# Finite selectivity of an aluminium-bearing etch stop under ion removal

**Result.** A GaAs layer lies on an Al$_x$Ga$_{1-x}$As stop with $0<x\le 1$. Open surface of either layer recedes at the rate $R_0$. On the stop, each aluminium atom reached by the etch becomes a blocking unit of fluoride or oxide, and ions clear each blocked site at the rate $k>0$. The steady selectivity, defined as the recession rate of GaAs divided by that of the stop, is

$$S=1+\frac{x\,n\,R_0}{N_s\,k}.$$

Here $n$ is the number of group III atoms per volume and $N_s$ the number of group III sites per surface area.

**Premises and conventions.**

- Rates of recession are thicknesses per time, averaged over many sites. The rates $a$ and $k$ are probabilities per time for one site.
- A blocking unit contains one aluminium atom and covers one site. A covered site does not etch until ions clear it, and then it is open again.
- The alloy is random: the next group III atom reached at an open site is aluminium with probability $x$, independently of earlier atoms and of neighbouring sites.
- Recession is measured at the boundary between semiconductor and reaction product, so an aluminium atom bound in a blocking unit counts as removed from the semiconductor.
- GaAs forms no blocking units. $R_0$, $k$, $n$ and $N_s$ are constant in time.

The six problems derive the blocking rate, the coverage, the selectivity, the loss during a finite overetch and the effect of ion energy, and then apply them to one etch.

## Problem 1. The blocking rate

Find the rate $a$ at which an open site becomes blocked. Evaluate $n/N_s$ for the (001) surface of a zinc blende crystal with cube edge $L$.

### Solution

**Answer.**

$$a=\frac{x\,n\,R_0}{N_s},\qquad \frac{n}{N_s}=\frac{2}{L},\qquad a=\frac{2xR_0}{L}.$$

**Proof.** A fully open surface of unit area loses the volume $R_0$ per unit time. This volume holds $nR_0$ group III atoms. They are shared among $N_s$ sites, so one open site processes $nR_0/N_s$ group III atoms per unit time. A fraction $x$ of them is aluminium, and each aluminium atom blocks its site. The product is $a$.

For the geometry, the group III atoms of zinc blende occupy a face-centred cubic lattice. The cube contains $8\cdot\tfrac18+6\cdot\tfrac12=4$ of them, so $n=4/L^3$. One (001) face contains $4\cdot\tfrac14+1=2$, so $N_s=2/L^2$. The quotient is $2/L$.

The length $N_s/n=L/2$ is the spacing of successive group III planes. The blocking rate is therefore the number of planes etched per unit time on open surface, multiplied by the aluminium fraction.

## Problem 2. The blocked fraction

At $t=0$ the GaAs has just cleared and the stop is fully open. Find the blocked fraction $\theta(t)$ and its steady value $\theta_\infty$.

### Solution

**Answer.**

$$\theta(t)=\theta_\infty\left[1-e^{-(a+k)t}\right],\qquad \theta_\infty=\frac{a}{a+k}.$$

**Proof.** The open fraction is $1-\theta$. Blocking adds $a(1-\theta)$ to the blocked fraction per unit time, and clearing takes away $k\theta$:

$$\frac{d\theta}{dt}=a(1-\theta)-k\theta=a-(a+k)\theta .$$

Setting the derivative to zero gives $\theta_\infty=a/(a+k)$. The difference $\theta-\theta_\infty$ obeys

$$\frac{d(\theta-\theta_\infty)}{dt}=-(a+k)(\theta-\theta_\infty),$$

so it decays as $e^{-(a+k)t}$. The initial condition $\theta(0)=0$ fixes its starting value as $-\theta_\infty$, which gives the stated function.

The relaxation time is $1/(a+k)$. Blocking and clearing both shorten it, because both enter the sum with a positive sign.

**Aluminium balance.** The stop releases $x\,n\,R_0(1-\theta)$ aluminium atoms per area and time into blocking units. Ions remove $N_sk\theta$ of these units. In the steady state the two fluxes are equal, so no aluminium accumulates on the surface.

## Problem 3. The steady selectivity

Derive $S$ from the blocked fraction. Confirm it from the time budget of a single site. Then generalise it to a GaAs layer whose open-surface rate $R_G$ differs from the value $R_0$ of the stop.

### Solution

**Answer.** The steady recession rate $R$ of the stop obeys

$$\frac1R=\frac1{R_0}+\frac{x\,n}{N_s\,k},$$

and $S=R_0/R$ is the result stated at the head. For unequal open-surface rates,

$$S_G=\frac{R_G}{R}=\frac{R_G}{R_0}+\frac{x\,n\,R_G}{N_s\,k}.$$

**Proof from the coverage.** Open sites alone recede, so

$$R=R_0(1-\theta_\infty)=\frac{R_0\,k}{a+k}.$$

Hence $R_0/R=1+a/k$. Inserting $a=x\,n\,R_0/N_s$ gives $S$, and division by $R_0$ gives the formula for $1/R$. Multiplying $1/R$ by $R_G$ gives $S_G$.

**Proof from one site.** A site alternates between open and blocked periods. With a constant blocking rate the open period has the probability density $a\,e^{-at}$ and the mean

$$\int_0^\infty t\,a\,e^{-at}\,dt=\frac1a .$$

By the same integral the mean blocked period is $1/k$. The mean depth etched in one open period is $R_0/a$. The cycles are independent and have finite means, so the renewal-reward theorem gives the long-run rate as mean depth per cycle divided by mean duration:

$$R=\frac{R_0/a}{1/a+1/k}=\frac{R_0\,k}{a+k}.$$

This agrees with the first derivation.

**Consequences.** The two terms of $1/R$ are times per unit depth: one for etching open surface, the other for waiting on ions. Since both are positive,

$$R<\frac{N_s\,k}{x\,n}.$$

A faster open-surface etch at fixed $k$ therefore raises $S$ linearly in $R_0$, while the stop's own rate stays below this bound. With unequal open-surface rates, fast clearing lowers $S_G$ towards $R_G/R_0$. This limit is 1 when the two rates are equal.

## Problem 4. Loss during a finite overetch

Find the mean depth $d(t)$ removed from the stop in an overetch of duration $t$, starting from a fully open stop. Compare the apparent selectivity $S_{\rm app}=R_0t/d(t)$ with $S$, and find a bound on $S_{\rm app}$ that holds for every clearing rate.

### Solution

**Answer.**

$$d(t)=\frac{R_0t}{S}+\frac{N_s}{x\,n}\,\theta_\infty^2\left[1-e^{-(a+k)t}\right],$$

$$\frac1{S_{\rm app}}=\frac1S+\frac{\theta_\infty^2}{a\,t}\left[1-e^{-(a+k)t}\right],\qquad S_{\rm app}\le\frac{a\,t}{1-e^{-at}} .$$

**Proof of the depth.** The instantaneous rate is $R_0[1-\theta(t)]$. With the coverage of Problem 2,

$$d(t)=R_0\int_0^t\left[1-\theta_\infty+\theta_\infty e^{-(a+k)u}\right]du
=R_0(1-\theta_\infty)\,t+\frac{R_0\,\theta_\infty}{a+k}\left[1-e^{-(a+k)t}\right].$$

The first term is $R_0t/S$. In the second, $1/(a+k)=\theta_\infty/a$ and $R_0/a=N_s/(x\,n)$, which gives the stated form. Division by $R_0t$ gives $1/S_{\rm app}$. The added term is positive, so $S_{\rm app}<S$ at every finite time $t>0$.

**Proof of the bound.** Because $k\theta\ge0$, the rate equation gives $d\theta/dt\le a(1-\theta)$. Starting from zero, the blocked fraction therefore satisfies $\theta(t)\le1-e^{-at}$. The open fraction is at least $e^{-at}$, and

$$d(t)\ge R_0\int_0^te^{-au}\,du=\frac{R_0}{a}\left(1-e^{-at}\right).$$

Dividing $R_0t$ by this smallest depth gives the bound.

**Meaning.** The bound is reached for $k=0$. The stop then loses the total mean depth $R_0/a=N_s/(x\,n)$ as $t\to\infty$. This is the thickness of alloy that holds one aluminium atom per surface site. Weaker ion removal cannot reduce this initial loss at fixed $a$, whereas a larger aluminium fraction does.

## Problem 5. Ion flux and ion energy

Ions arrive with flux $J$ and energy $E$. On a fully blocked surface one ion clears $Y$ blocking units on average, with the model yield

$$Y(E)=Y_0\left(\sqrt{E/E_{\rm th}}-1\right)\quad\text{for }E>E_{\rm th},\qquad Y=0\quad\text{otherwise.}$$

On a partly blocked surface the number cleared per ion is $Y\theta$. Express $S$ through these quantities. Find the largest energy $E_{\max}$ that keeps $S\ge S_T$ for a required value $S_T>1$, with $R_0$ and $J$ held fixed.

### Solution

**Answer.** For $E>E_{\rm th}$,

$$k=\frac{Y\,J}{N_s},\qquad S=1+\frac{x\,n\,R_0}{Y(E)\,J},$$

$$E_{\max}=E_{\rm th}\left[1+\frac{x\,n\,R_0}{(S_T-1)\,J\,Y_0}\right]^2 .$$

**Proof.** Ions clear $Y\theta J$ units per area and time. In terms of the site rate this flux is $N_sk\theta$. Equating the two expressions gives $k=YJ/N_s$. In the product $N_sk$ the site density cancels, so $S$ depends on the ratio of two fluxes: aluminium delivered by a fully open stop, $x\,n\,R_0$, and blocking units cleared from a fully blocked one, $YJ$.

$Y$ rises with $E$ above threshold, so $S$ falls with $E$. The condition $S\ge S_T$ is equivalent to

$$Y_0\left(\sqrt{E/E_{\rm th}}-1\right)\le\frac{x\,n\,R_0}{(S_T-1)\,J}.$$

Solving for $E$ at equality gives $E_{\max}$.

As $E$ approaches $E_{\rm th}$ from above, $Y$ tends to zero and $S$ grows without bound. The apparent selectivity of a finite overetch remains bounded by the result of Problem 4. At any fixed energy above threshold $S$ is finite.

## Problem 6. GaAs over AlGaAs in SiCl$_4$/SF$_6$

A GaAs layer is etched down to an Al$_x$Ga$_{1-x}$As stop with $x=$ 0.3 at a bias of 50 V. The overetch lasts 30 s. Find the steady selectivity, the mean loss of the stop and the apparent selectivity. Then find the largest bias for a steady selectivity of 50.

**Model.** Chlorine from SiCl$_4$ removes the open surface, and fluorine from SF$_6$ turns each exposed aluminium atom into a blocking fluoride unit. Singly charged ions start from rest and cross a collisionless sheath whose whole potential drop equals the bias $V$, so $E=qV$ with the elementary charge $q$. The following parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| cube edge $L$ of both layers, (001) surface | 0.56 nm |
| open-surface rate $R_0$ of both layers | 3 nm/s |
| ion flux $J$ | 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ |
| threshold energy $E_{\rm th}$ | 25 eV |
| yield parameter $Y_0$ | 0.1 |

### Solution

**Answer.** The steady selectivity of the model is 100. The overetch removes a mean depth of 1.81 nm from the stop, which corresponds to an apparent selectivity of 49.6. The largest bias for a steady selectivity of 50 is 84.3 V.

**Blocking.** The geometry of Problem 1 gives $n=$ 2.28 × 10²² cm$^{-3}$ and $N_s=$ 6.38 × 10¹⁴ cm$^{-2}$. The blocking rate is $a=2xR_0/L=$ 3.21 s$^{-1}$.

**Clearing.** The ion energy is 50 eV. The yield is $Y=$ 0.0414 units per ion on a fully blocked surface, and the clearing rate is $k=YJ/N_s=$ 0.0325 s$^{-1}$.

**Steady state.** The blocked fraction is $\theta_\infty=$ 0.9900. The selectivity is $S=1+a/k=$ 100, and the stop recedes at $R_0/S=$ 0.0300 nm/s. The relaxation time $1/(a+k)$ is 0.308 s.

**Overetch.** In 30 s the open GaAs rate corresponds to 90 nm. The steady term of $d(t)$ contributes 0.900 nm and the initial transient 0.915 nm. The transient thus supplies 50.4 percent of the loss. The total of 1.81 nm gives $S_{\rm app}=$ 49.6. For this duration and blocking rate, the bound of Problem 4 limits $S_{\rm app}$ to 96.4 at any bias.

**Bias.** The same formulas with $R_0$ and $J$ unchanged give:

| Bias (V) | $k$ (s$^{-1}$) | $S$ | $S_{\rm app}$ after 30 s |
|---|---|---|---|
| 30 | 0.00748 | 431 | 79.1 |
| 50 | 0.0325 | 100 | 49.6 |
| 80 | 0.0618 | 53.0 | 34.6 |

From the lowest to the highest bias in the table, $S$ falls by a factor of 8.13 and $S_{\rm app}$ by a factor of 2.28. The second factor is smaller because the initial transient adds to the loss at each bias.

The comparison of $S_{\rm app}$ with $S$ from Problem 4 is plotted here against the bias, for $x=$ 0.3, an overetch of 30 s and the assumed parameters of the model. Towards low bias $S$ rises steeply and passes the bound of 96.4, while $S_{\rm app}$ stays below both $S$ and the bound.

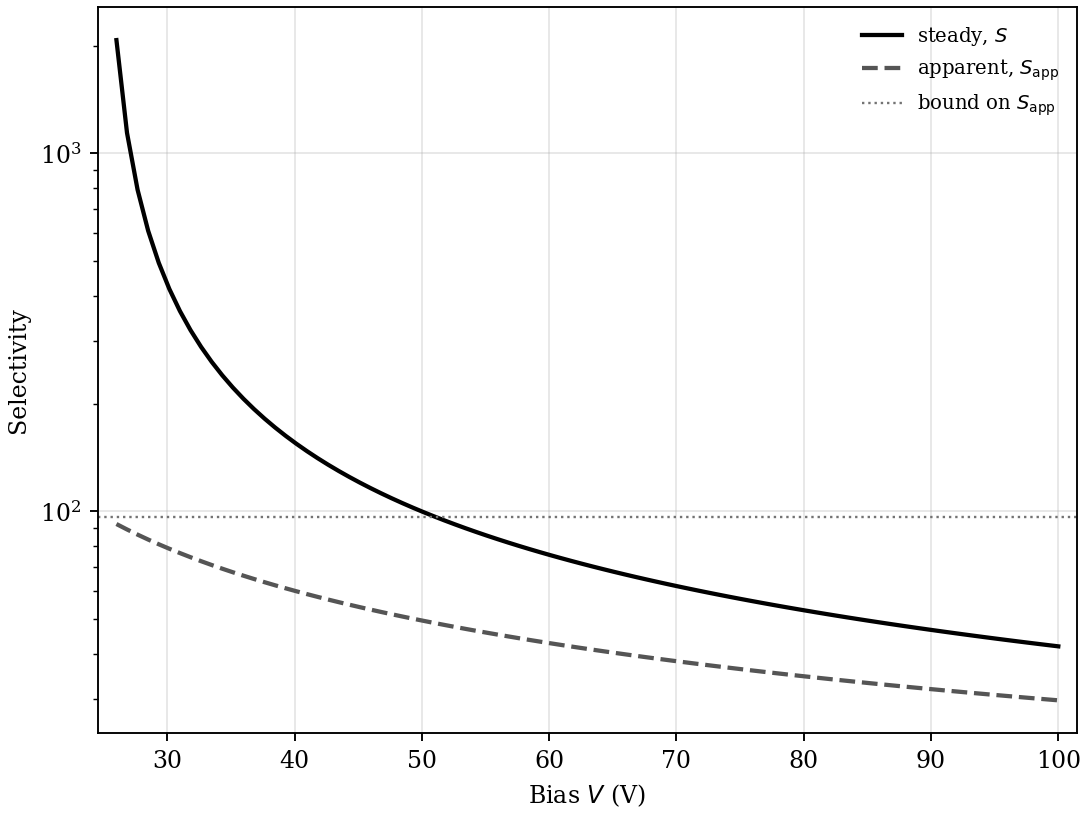

**Required selectivity.** For $S_T=$ 50, Problem 5 gives $E_{\max}=$ 84.3 eV. Division by the elementary charge gives the largest bias, 84.3 V. At this bias the aluminium flux from a fully open stop is $S_T-1=$ 49 times the flux of units that ions would clear from a fully blocked one.